Dear colleague,

A step of height $d$ between identical terraces has its greatest contrast in your low-energy electron microscope at

$$E_n=\frac{h^2}{8md^2}\left(n+\tfrac12\right)^2,\qquad n=0,1,2,\dots \tag{1}$$

where $m$ is the electron mass and $E$ the kinetic energy **in vacuum**. Two terraces with three plane waves each suffice to show this.

**Model.** Take coherent, monoenergetic, nonrelativistic electrons at normal incidence, with time dependence $e^{-iEt/\hbar}$ and a field-free vacuum. Each terrace reflects as if infinite, and the step edge adds no scattering of its own. A terrace at height $s$ has potential zero for $z>s$ and $-V_0$ for $z<s$, with inner potential $V_0>0$. Then

$$\psi=\begin{cases}e^{-ikz}+a\,e^{ikz},&z>s,\\ b\,e^{-iqz},&z<s,\end{cases}$$

with $\hbar k=\sqrt{2mE}$ and $\hbar q=\sqrt{2m(E+V_0)}$. Continuity of $\psi$ and $\psi'$ at $z=s$ gives $k(1-ae^{2iks})=q(1+ae^{2iks})$, so

$$a=r\,e^{-2iks},\qquad r=\frac{k-q}{k+q}. \tag{2}$$

The inner potential sits in $r$, while the height enters with the vacuum wavenumber.

**Interference.** Add the terraces $s=0$ and $s=d$ with weights $1-w$ and $w$. With $R=|r|^2$, the intensity is

$$I=R\left|1-w+we^{-2ikd}\right|^2=R\left[1-4w(1-w)\sin^2kd\right]. \tag{3}$$

For the specular beam, $w$ is the upper terrace's share of the illuminated area. Equal shares cancel when $kd=(n+\tfrac12)\pi$, which is (1).

For the image, let the upper terrace occupy $x>0$ and let the microscope convolve the amplitude with a normalized Gaussian of standard deviation $\sigma$. Then $w=\tfrac12[1+\operatorname{erf}(x/\sqrt2\sigma)]$, and

$$\frac{I(x)}{R}=1-\left[1-\operatorname{erf}^2\!\left(\frac{x}{\sqrt2\,\sigma}\right)\right]\sin^2kd .$$

The contrast at the step, $1-I(0)/R=\sin^2kd$, reaches one at each $E_n$ and vanishes when $kd$ is a multiple of $\pi$.

Convolving the amplitude thus turns the step into a dark line, whose profile $I(x)/R$ is plotted against $x/\sigma$ for a fixed height $d$ at four multiples of the lowest cancellation energy $E_0$. At $E_0$, where $kd=\pi/2$, the center of the line is black; it fades at $2E_0$ and $3E_0$ and is gone at $4E_0$, where $kd=\pi$. The inner potential enters only through $R$, so these curves hold for any $V_0$.

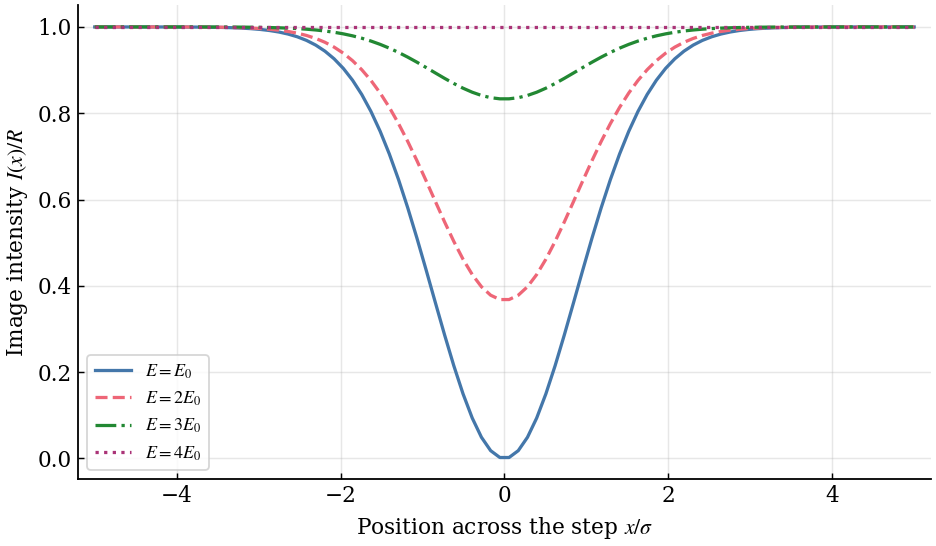

**Numbers.** Your Cu(001) step of 0.181 nm gives $h^2/8md^2=$ 11.5 eV. The reflectivities below belong to the model, with two assumed inner potentials.

| $n$ | $E_n$ (eV) | $R$ for $V_0=$ 10 eV | $R$ for $V_0=$ 15 eV |
|---|---|---|---|
| 0 | 2.87 | 0.129 | 0.183 |
| 1 | 25.8 | 0.00667 | 0.0130 |
| 2 | 71.7 | 0.00106 | 0.00225 |

The deeper potential brightens the terraces and leaves the energies of cancellation in place. Between them, the step disappears at 11.5 and 45.9 eV. To count energies from the Fermi level, add the compiled work function of 4.73 eV (Patra 2017); the first cancellation then lies at 7.60 eV.

**General statement.** Keep the premises, but replace the flat potential by any terrace potential, with atomic layers, multiple scattering and absorption. Let its specular wave in vacuum be $e^{-ikz}+re^{ikz}$, now with complex $r(E)\neq0$. An identical upper terrace is a translated copy, so its wavefunction is the translated solution. A lateral shift leaves the specular wave unchanged, because that wave has no parallel momentum. Shifting by $d$ along $z$ and restoring the incident phase gives

$$e^{-ikd}\left[e^{-ik(z-d)}+re^{ik(z-d)}\right]=e^{-ikz}+re^{-2ikd}e^{ikz}.$$

This has the form of (2), so (3) and (1) follow again: the reflection phase is common to both terraces and drops out. If your upper terrace instead reflects with $re^{i\delta}$, cancellation moves to $2kd-\delta=(2n+1)\pi$, and the terrace potentials enter through $\delta$.